# Relative edge placement variance of two patterned layers

## 1. Premises and conventions

Two layers are patterned one after the other on a wafer. We derive the variance of the gap between one edge in layer 1 and one edge in layer 2.

Write $\mathrm E$, $\operatorname{Var}$ and $\operatorname{Cov}$ for mean, variance and covariance. Each symbol $s$ denotes one standard deviation. Displacements count positive toward $+x$, for left and right edges alike.

**P1 (geometry).** The gap is measured along one axis $x$ in the wafer plane. Layer $i=1,2$ contains a feature with design centre $C_i$ and design width $W_i$. Width, or critical dimension (CD), means the extent along $x$; for a line running along $x$ it is the length of the segment. The position of an edge is the mean of its contour over a window of length $b$ in the transverse direction $y$. The window is the same for both layers.

**P2 (ensemble).** Averages run over sites of identical design, and all errors have finite variance. Each site has a set $\Theta$ of process variables for both layers, such as stage position, dose, focus and etch conditions. $\Theta$ varies from site to site. At fixed $\Theta$ the edges may still fluctuate.

Label the right edge of a feature by $\eta=+1$ and the left edge by $\eta=-1$. The actual edge position is

$$x_{i\eta}=C_i+\eta\,\frac{W_i}{2}+\varepsilon_{i\eta},\tag{1}$$

which defines the edge placement error $\varepsilon_{i\eta}$.

## 2. Splitting the error of one edge

**Step 1: process part and local part.** Define

$$m_{i\eta}=\mathrm E[\varepsilon_{i\eta}\mid\Theta],\qquad \ell_{i\eta}=\varepsilon_{i\eta}-m_{i\eta}.$$

The process part $m_{i\eta}$ is a function of $\Theta$. The remainder $\ell_{i\eta}$ is the local edge error. By construction $\mathrm E[\ell_{i\eta}\mid\Theta]=0$, and therefore $\mathrm E[\ell_{i\eta}]=0$.

**Step 2: shift and width.** Replace the two process parts of a feature by their mean and their difference:

$$u_i=\frac{m_{i+}+m_{i-}}{2},\qquad d_i=m_{i+}-m_{i-}.$$

Here $u_i$ is the shift of the centre and $d_i$ is the linewidth error, positive for a feature that is too wide. Solving for the process parts gives $m_{i\pm}=u_i\pm d_i/2$, so

$$\varepsilon_{i\eta}=u_i+\eta\,\frac{d_i}{2}+\ell_{i\eta}.\tag{2}$$

The factor $1/2$ follows from the definition of the centre and needs no symmetry of the process. A process that moves the right edge by $\delta$ and leaves the left edge in place has $u_i=\delta/2$ and $d_i=\delta$.

**Step 3: local errors are uncorrelated with process errors.** Let $\varphi(\Theta)$ have finite variance and let $\ell$ be any of the local errors. Average first at fixed $\Theta$, where $\varphi$ is a constant:

$$\operatorname{Cov}(\varphi,\ell)=\mathrm E[\varphi\,\ell]=\mathrm E\big[\varphi\;\mathrm E[\ell\mid\Theta]\big]=0.\tag{3}$$

This covers $\varphi=u_i$, $\varphi=d_i$ and their linear combinations. It holds even when the spread of $\ell$ depends on $\Theta$.

## 3. The gap

**Step 4: subtract the two edge positions.** Choose edge $\eta_1$ in layer 1 and edge $\eta_2$ in layer 2, and abbreviate their local errors as $\ell_1$ and $\ell_2$. The signed gap and its design value are

$$G=x_{2\eta_2}-x_{1\eta_1},\qquad G_0=C_2-C_1+\frac{\eta_2W_2-\eta_1W_1}{2}.$$

Define the overlay error as the relative shift of the centres, $v=u_2-u_1$. Inserting (1) and (2) gives

$$G=G_0+v-\frac{\eta_1}{2}\,d_1+\frac{\eta_2}{2}\,d_2-\ell_1+\ell_2.\tag{4}$$

A shift common to both layers cancels in $v$ and leaves $G$ unchanged. Two arrangements are distinguished.

- **Facing edges**, with feature 1 on the left: $\eta_1=+1$, $\eta_2=-1$. The width term is $-(d_1+d_2)/2$, so widening either feature closes the gap.
- **Edges on the same side**, as in an enclosure: $\eta_1=\eta_2=\eta$. The width term is $\eta(d_2-d_1)/2$, so equal width errors cancel.

**Step 5: take the mean.** The local errors have zero mean, so

$$\mu=\mathrm E[G]=G_0+\mathrm E[v]+\frac{\eta_2\,\mathrm E[d_2]-\eta_1\,\mathrm E[d_1]}{2}.$$

A constant overlay offset or width bias moves $\mu$ and drops out of $G-\mu$.

## 4. The variance

Name the five standard deviations by

$$s_{\rm OV}^2=\operatorname{Var}v,\qquad s_{{\rm CD}i}^2=\operatorname{Var}d_i,\qquad s_{{\rm L}i}^2=\operatorname{Var}\ell_i .$$

Thus $s_{\rm OV}$ belongs to the pair of layers, $s_{{\rm CD}i}$ to a full width, and $s_{{\rm L}i}$ to a single edge.

**Step 6: expand the square.** Equation (4) has the form $G=G_0+\sum_k a_kY_k$ with

$$Y=(v,\;d_1,\;d_2,\;\ell_1,\;\ell_2),\qquad a=\left(1,\;-\frac{\eta_1}{2},\;\frac{\eta_2}{2},\;-1,\;1\right).$$

Then $G-\mu=\sum_k a_k\,(Y_k-\mathrm E[Y_k])$. Square and average term by term:

$$s_G^2\equiv\operatorname{Var}G=\sum_k a_k^2\operatorname{Var}Y_k+2\sum_{j<k}a_ja_k\operatorname{Cov}(Y_j,Y_k).\tag{5}$$

**Step 7: insert the coefficients.** Since $\eta_i^2=1$, the diagonal weights are $1,\ 1/4,\ 1/4,\ 1,\ 1$. There are ten pairs $j<k$. Six of them join one of $v,d_1,d_2$ to a local error and vanish by (3). The other four remain:

$$\begin{aligned}s_G^2={}&s_{\rm OV}^2+\frac{s_{\rm CD1}^2+s_{\rm CD2}^2}{4}+s_{\rm L1}^2+s_{\rm L2}^2\\&-\eta_1\operatorname{Cov}(v,d_1)+\eta_2\operatorname{Cov}(v,d_2)\\&-\frac{\eta_1\eta_2}{2}\operatorname{Cov}(d_1,d_2)-2\operatorname{Cov}(\ell_1,\ell_2).\end{aligned}\tag{6}$$

Equation (6) rests on P1 and P2.

**Step 8: remove the cross terms.** Add two premises.

**P3 (process errors).** The overlay error $v$ and the linewidth errors $d_1$, $d_2$ are pairwise uncorrelated. Independence is sufficient for this.

**P4 (local errors).** At fixed $\Theta$, the local errors of layer 1 are independent of those of layer 2.

P3 removes the first three covariances in (6). P4 lets the conditional mean of the product factorise, which removes the fourth:

$$\operatorname{Cov}(\ell_1,\ell_2)=\mathrm E\big[\mathrm E[\ell_1\mid\Theta]\;\mathrm E[\ell_2\mid\Theta]\big]=0.$$

**Result.** Under P1 to P4,

$$\boxed{\,s_G^2=s_{\rm OV}^2+\frac{s_{\rm CD1}^2+s_{\rm CD2}^2}{4}+s_{\rm L1}^2+s_{\rm L2}^2\,}\tag{7}$$

No shape of distribution was assumed. The signs $\eta_i$ have dropped out, so (7) holds for facing edges and for enclosures.

## 5. Consequences

**Sensitivity.** Write (7) as $s_G^2=\sum_k a_k^2s_k^2$ with $s_k^2=\operatorname{Var}Y_k$. Differentiation gives

$$\frac{\partial\ln s_G}{\partial\ln s_k}=\frac{a_k^2s_k^2}{s_G^2}.\tag{8}$$

To first order, a given fractional reduction of one error lowers $s_G$ in proportion to that error's share of the variance.

**Correlated widths.** Let $d_1$ and $d_2$ have correlation coefficient $r$, with the other covariances zero. Equation (6) adds $-\eta_1\eta_2\,r\,s_{\rm CD1}s_{\rm CD2}/2$ to (7). Positive $r$ raises the variance for facing edges and lowers it for an enclosure.

**Unknown correlations.** Drop P3 and P4. The Cauchy–Schwarz inequality gives $|\operatorname{Cov}(Y_j,Y_k)|\le s_js_k$. Apply it to the four cross terms of (6) and collect the squares:

$$s_G^2\le\left(s_{\rm OV}+\frac{s_{\rm CD1}+s_{\rm CD2}}{2}\right)^2+(s_{\rm L1}+s_{\rm L2})^2.\tag{9}$$

**Width of an individual feature.** By (2), the full width error of one feature is

$$D_i=\varepsilon_{i+}-\varepsilon_{i-}=d_i+\ell_{i+}-\ell_{i-}.$$

Suppose its two local errors have the same variance $s_{{\rm L}i}^2$ and correlation coefficient $\rho_i$. With (3),

$$\operatorname{Var}D_i=s_{{\rm CD}i}^2+2(1-\rho_i)\,s_{{\rm L}i}^2.\tag{10}$$

Using $\operatorname{Var}D_i$ in place of $s_{{\rm CD}i}^2$ in (7) therefore counts part of the local error twice. The excess is a quarter of the last term of (10) for each layer:

$$\Delta=\tfrac12(1-\rho_1)\,s_{\rm L1}^2+\tfrac12(1-\rho_2)\,s_{\rm L2}^2.\tag{11}$$

## 6. Local deviation from edge roughness

Let $h(y)$ be the deviation of an edge contour from its mean at fixed $\Theta$. By P1 the local error is its window average, $\ell=b^{-1}\int_0^b h(y)\,dy$.

**P5 (roughness).** The contour has the stationary covariance $\mathrm E[h(y)h(y')]=\sigma^2e^{-|y-y'|/\xi}$, with amplitude $\sigma$ and correlation length $\xi$.

Square $\ell$ and average. The integrand depends on $\tau=|y-y'|$, and pairs with separation between $\tau$ and $\tau+d\tau$ occupy an area $2(b-\tau)\,d\tau$ of the integration square:

$$s_{\rm L}^2=\frac{\sigma^2}{b^2}\int_0^b\!\!\int_0^b e^{-|y-y'|/\xi}\,dy\,dy'=\frac{2\sigma^2}{b^2}\int_0^b(b-\tau)\,e^{-\tau/\xi}\,d\tau .$$

Integration by parts gives $b\xi-\xi^2(1-e^{-b/\xi})$ for the last integral. Hence

$$s_{\rm L}^2=\sigma^2f(b/\xi),\qquad f(t)=\frac{2\,(t-1+e^{-t})}{t^2}.\tag{12}$$

For $t\to0$, $f\to1$ and $s_{\rm L}$ tends to the point roughness $\sigma$. For $t\to\infty$, $tf\to2$ and $s_{\rm L}^2$ approaches $2\sigma^2\xi/b$. The local terms of (7) thus depend on the window length.

## 7. From variance to margin

**P6 (distribution and failure criterion).** The five errors $Y_k$ are jointly Gaussian. A site fails when its window-averaged gap $G$ is below a limit $g_{\min}$.

A linear combination of jointly Gaussian variables is Gaussian, so $G$ is Gaussian with mean $\mu$ and variance $s_G^2$. Substitute $\zeta=(G-\mu)/s_G$ in its density. The failure probability per site is

$$P=\int_{-\infty}^{-z}\frac{e^{-\zeta^2/2}}{\sqrt{2\pi}}\,d\zeta=\frac12\operatorname{erfc}\frac{z}{\sqrt2},\qquad z=\frac{\mu-g_{\min}}{s_G}.\tag{13}$$

The probability of a union of events is at most the sum of their probabilities. Among $N$ sites, the probability of at least one failure is therefore at most $NP$, whatever the correlation between sites. To keep it at or below a target $q$ it suffices that $P\le P_*=q/N$.

Take $P_*<1/2$ and define $z_*>0$ by $\tfrac12\operatorname{erfc}(z_*/\sqrt2)=P_*$. Since $P$ decreases with $z$, the condition $P\le P_*$ is equivalent to

$$\mu\ge g_{\min}+z_*\,s_G.\tag{14}$$

For $\mu>g_{\min}$, square $z_*s_G\le\mu-g_{\min}$, insert (7) and solve for the overlay:

$$s_{\rm OV}^2\le\left(\frac{\mu-g_{\min}}{z_*}\right)^2-\frac{s_{\rm CD1}^2+s_{\rm CD2}^2}{4}-s_{\rm L1}^2-s_{\rm L2}^2.\tag{15}$$

If the right side is negative, the width and local errors already exceed the budget, and no overlay satisfies the condition.

## 8. Illustration: ruthenium line end against a via

Ruthenium lines run along $x$ at a pitch of 28 nm. Layer 1 holds a line segment. Layer 2 holds a via on the same track, to the right of the line end, from which it must stay separated. The edges face each other: $\eta_1=+1$, $\eta_2=-1$.

P1 to P6 are taken to hold. Apart from the pitch, all inputs are assumed parameters of a model; no material property of ruthenium enters, and the results are the model's.

- Line width, via side and window are assumed equal to half the pitch: $b$ = 14 nm.
- The design gap is assumed to be $G_0$ = 14 nm, with zero mean errors, so $\mu=G_0$. The assumed limit is $g_{\min}$ = 5 nm.
- The assumed process deviations are $s_{\rm OV}$ = 0.9 nm, $s_{\rm CD1}$ = 1.0 nm for the segment length, and $s_{\rm CD2}$ = 0.8 nm for the via.
- The assumed roughness amplitudes are $\sigma_1$ = 1.4 nm at the line end and $\sigma_2$ = 1.0 nm at the via edge, both with $\xi$ = 5 nm.
- The assumed target is $q$ = 0.01 for $N$ = 1 × 10⁷ sites.

**Local terms.** Here $b/\xi$ = 2.8, and (12) gives $f$ = 0.475. Hence $s_{\rm L1}$ = 0.965 nm and $s_{\rm L2}$ = 0.689 nm.

**Budget.** The terms of (7) are:

| Source | Weight | Contribution to $s_G^2$ (nm²) | Share (%) |
|---|---|---|---|
| Overlay | 1 | 0.810 | 30.9 |
| Segment length | 1/4 | 0.250 | 9.5 |
| Via width | 1/4 | 0.160 | 6.1 |
| Local, line end | 1 | 0.930 | 35.4 |
| Local, via edge | 1 | 0.475 | 18.1 |

The sum is $s_G^2$ = 2.625 nm², so **$s_G$ = 1.62 nm**. The two local terms together supply more than half of the variance. The line end's local term is the largest single one, so by (8) $s_G$ is most sensitive to a fractional change in $s_{\rm L1}$.

Without P3 and P4, (9) limits $s_G$ to at most 2.44 nm. With $\rho_1=\rho_2=0$ assumed, the double counting (11) would raise the calculated $s_G$ to 1.82 nm.

**Margin.** The mean gap exceeds the limit by 9.0 nm. Equation (13) gives $z$ = 5.55 and $P$ = 1.4 × 10⁻⁸. This is above the allowed $P_*$ = 1 × 10⁻⁹, for which $z_*$ = 6.00.

Either of two changes restores $P\le P_*$. By (14), the design gap can be widened to at least 14.7 nm with the errors unchanged. By (15), the gap can stay at 14 nm if $s_{\rm OV}$ is reduced from 0.9 nm to at most 0.66 nm.

The design gap $G_0$ is varied in the figure, which shows $P$ from (13) for three values of $s_{\rm OV}$, with $g_{\min}$ = 5 nm and the width and local errors held fixed. The curve for $s_{\rm OV}$ = 0.9 nm falls to $P_*$ at 14.7 nm, and the curve for 0.66 nm does so at the assumed gap of 14 nm. Even with no overlay error, the width and local errors require a gap of at least 13.1 nm.

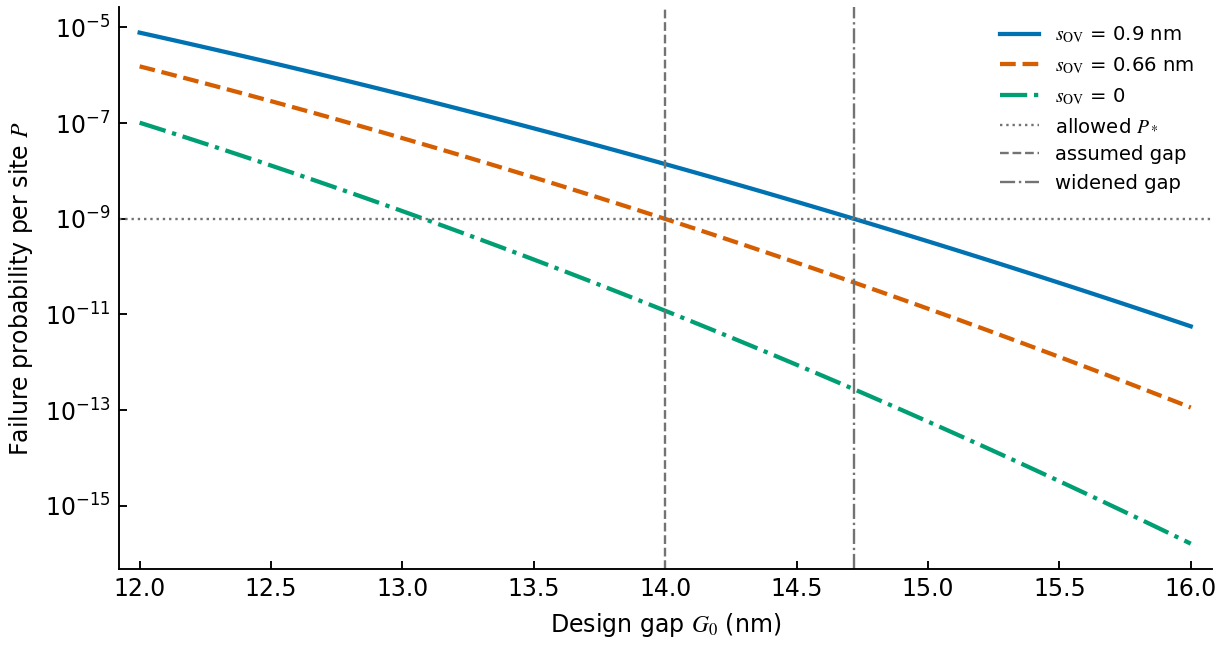

